\section*{Radiation loss of a bent slab: one core, closed form}

\subsection*{1. General statement}

Conventions: nonmagnetic, lossless slab bent about the $z$ axis; TE field $E_z=\psi(r)\,e^{i(\nu\theta-\omega t)}$; outer core wall at $r=R$; uniform index $n_2$ for all $r>R$; $k_0=\omega/c$. Arc length is measured along the outer wall, so $\beta=\nu/R$. Power decays as $e^{-\alpha R\theta}$.

With $r=R\,e^{u/R}$ one has $r\partial_r=R\,\partial_u$, and the wave equation becomes
\begin{equation}
\psi_{uu}+\left[k_0^2n^2(r)\,\frac{r^2}{R^2}-\beta^2\right]\psi=0 .
\end{equation}
The wall lies at $u=0$. Let
\begin{equation}
\gamma^2=\beta^2-n_2^2k_0^2>0 .
\end{equation}
Outside the wall the field is evanescent up to the caustic $r_c=\beta R/(n_2k_0)$, that is, up to $u_c=R\ln[\beta/(n_2k_0)]$. The tunnelling integral follows with $y^2=\beta^2-n_2^2k_0^2e^{2u/R}$:
\begin{equation}
S=\int_0^{u_c}\! y\,du=R\int_0^{\gamma}\frac{y^2\,dy}{\beta^2-y^2}
=R\left[\beta\,\mathrm{artanh}\frac{\gamma}{\beta}-\gamma\right].
\end{equation}

Per unit height, the guided power is $\beta\int|\psi|^2du/(2\omega\mu_0)$, taken up to the caustic. The power radiated per unit wall length is $\mathrm{Im}(\psi^*\psi_u)/(2\omega\mu_0)$. The outgoing field is $\psi\propto H^{(1)}_\nu(n_2k_0r)$, and the Bessel Wronskian gives
\begin{equation}
\frac{\mathrm{Im}(\psi^*\psi_u)}{|\psi(0)|^2}=T,\qquad
T=\frac{2}{\pi R\,|H^{(1)}_\nu(n_2k_0R)|^2}\;\to\;\gamma\,e^{-2S}.
\end{equation}
The last step is the leading Debye form for $\nu\to\infty$ at fixed $n_2k_0/\beta<1$. With $\int\phi^2du=1$, where $du\to dr$ across a gently bent guide, the ratio of the two powers is
\begin{equation}
\boxed{\;\alpha=\frac{\gamma}{\beta}\,\phi_{\rm wall}^2\,
\exp\left\{-2R\left[\beta\,\mathrm{artanh}\frac{\gamma}{\beta}-\gamma\right]\right\}\;}
\end{equation}
Premises: large $R$ at fixed $\beta$ and $k_0$, and $e^{-2S}\ll1$. No expansion in the index contrast was made.

\subsection*{2. Smallest model with a thick core}

Choose the index so that bending leaves the core equation unchanged:
\begin{equation}
n(r)=\begin{cases} n_2R/r, & u<-w\\ n_1R/r, & -w<u<0\\ n_2, & u>0.\end{cases}
\end{equation}
The bracket in (1) is then constant within each of the two layers at $u<0$. With $\kappa^2=n_1^2k_0^2-\beta^2$ the field is
\begin{equation}
\psi\propto e^{\gamma u}\ (u<-w),\qquad \psi\propto\cos(\kappa u+\chi)\ (-w<u<0).
\end{equation}
The whole effect of the bend sits in the outer logarithmic derivative $\Gamma=-\psi_u/\psi$ at $u=0^+$. By (4), $\mathrm{Im}\,\Gamma=-T$ for real $\beta$. To first order in $e^{-2S}$, $H^{(1)}_\nu$ may be replaced by $Y_\nu$ in both $|H^{(1)}_\nu|^2$ and the real part:
\begin{equation}
\Gamma_r=\frac1R\left[\nu-x\,\frac{Y_{\nu-1}(x)}{Y_\nu(x)}\right],\qquad
T=\frac{2}{\pi R\,Y_\nu^2(x)},\qquad x=n_2k_0R .
\end{equation}
Matching at both walls gives, for mode number $m=0,1,\dots$,
\begin{equation}
D(\beta)\equiv\kappa w-m\pi-\arctan\frac{\gamma}{\kappa}-\arctan\frac{\Gamma}{\kappa}=0 .
\end{equation}
Choosing a real $\beta$ therefore fixes $w$ in closed form from $\Gamma_r$.

\subsection*{3. Loss of the model}

Switch on $\mathrm{Im}\,\Gamma=-T$ and let $\beta\to\beta+i\alpha/2$. To first order in $T$,
\begin{equation}
\frac{i\alpha}{2}\,\frac{dD}{d\beta}+\frac{i\kappa T}{\kappa^2+\Gamma_r^2}=0 ,
\end{equation}
where $dD/d\beta$ is taken with $\Gamma=\Gamma_r(\beta)$. Using $\kappa'=-\beta/\kappa$ and $\gamma'=\beta/\gamma$,
\begin{equation}
\frac{dD}{d\beta}=-\frac{2\beta}{\kappa}\,\mathcal N,\qquad
\mathcal N=\frac w2+\frac1{2\gamma}+\frac{\Gamma_r}{2(\kappa^2+\Gamma_r^2)}
+\frac{\kappa^2}{\kappa^2+\Gamma_r^2}\,\frac{1}{2\beta}\frac{d\Gamma_r}{d\beta}.
\end{equation}
Hence
\begin{equation}
\alpha_{\rm model}=\frac{T}{\beta}\,\frac{\kappa^2}{(\kappa^2+\Gamma_r^2)\,\mathcal N}.
\end{equation}
This is exact in $1/R$ and first order in tunnelling.

For $R\to\infty$ at fixed $\beta$, $\Gamma_r\to\gamma$ and $d\Gamma_r/d\beta\to\beta/\gamma$. Then $\mathcal N\to w/2+1/\gamma$, and the second factor in (12) becomes
\begin{equation}
\phi_{\rm wall}^2=\frac{\kappa^2}{(\kappa^2+\gamma^2)(w/2+1/\gamma)} .
\end{equation}
This is the wall intensity of the normalised straight-slab mode. With $T\to\gamma e^{-2S}$, (12) reduces to (5), prefactor included.

\subsection*{4. Numbers}

Take a nitride-like model guide with $R=$ 50 $\mu$m at a vacuum wavelength of 1.55 $\mu$m. Assumed parameters: $n_1=$ 2.0, $n_2=$ 1.45, and $\beta/k_0=$ 1.55 for the $m=1$ mode.

\begin{itemize}
\item Core width in the coordinate $u$, from (9): $w=$ 0.770 $\mu$m.
\item Decay constant: $\gamma=$ 2.22 $\mu$m$^{-1}$.
\item Distance from wall to caustic: $r_c-R=$ 3.45 $\mu$m.
\item Model loss (12): $\alpha=$ 0.155 cm$^{-1}$.
\item General statement (5) with (13): $\alpha=$ 0.161 cm$^{-1}$.
\item Power lost by this mode in a quarter turn, $1-e^{-\alpha\pi R/2}$: 0.121 percent.
\end{itemize}

The model value lies 4.0 percent below the general one. At four times the radius, with $\beta$, $n_1$ and $n_2$ held and $w$ again taken from (9), the difference is 0.87 percent. The difference shrinks with growing $R$, as the limit in Section 3 requires.

\subsection*{5. Weak-contrast exponent}

The series $\mathrm{artanh}\,s=s+s^3/3+s^5/5+\dots$ gives
\begin{equation}
2S=\frac{2\gamma^3R}{3\beta^2}+\frac{2\gamma^5R}{5\beta^4}+\dots
\end{equation}
Keeping the first term requires the sum of the remaining terms to be small compared with 1; a small ratio $\gamma/\beta$ alone does not suffice when $R$ is large. All terms are positive, so the truncated exponent overestimates the loss.

The same core also guides the $m=0$ mode. Its $\beta$ is the root of (9) at the same $w$ and $R$, with $\Gamma=\Gamma_r$.

\begin{center}
\begin{tabular}{lccc}
mode & $\beta/k_0$ & $2S$ & $2\gamma^3R/(3\beta^2)$\\
\hline
$m=1$ & 1.55 & 10.0 & 9.24\\
$m=0$ & 1.88 & 88.8 & 65.9
\end{tabular}
\end{center}

With the prefactor held fixed, truncation multiplies the $m=1$ loss by 2.14. For $m=0$ it raises the loss by 9.97 decades. The full exponent also shows how the loss rates of the two modes differ: $2S$ is larger for $m=0$ by 78.8, so by (5) with (13) the loss rate of the $m=1$ mode is far larger than that of the fundamental.

The bend radius $R$ is varied in the plot of the $m=1$ loss, with the vacuum wavelength 1.55 $\mu$m, $n_1=$ 2.0, $n_2=$ 1.45 and $\beta/k_0=$ 1.55 held fixed and $w$ taken from (9) at each $R$. The model and the general statement nearly coincide on the logarithmic scale while the loss falls by several decades. Keeping only the first term of (14) gives a higher loss throughout, and the gap widens as $R$ grows.

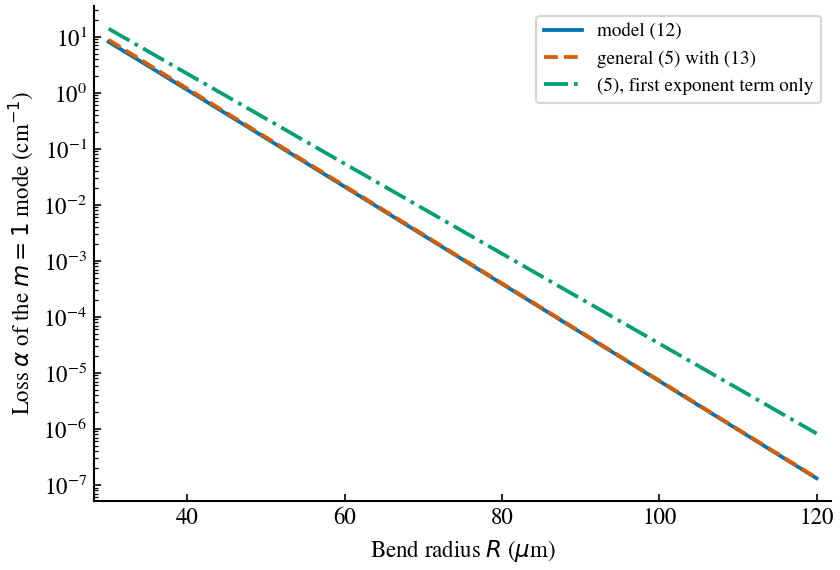

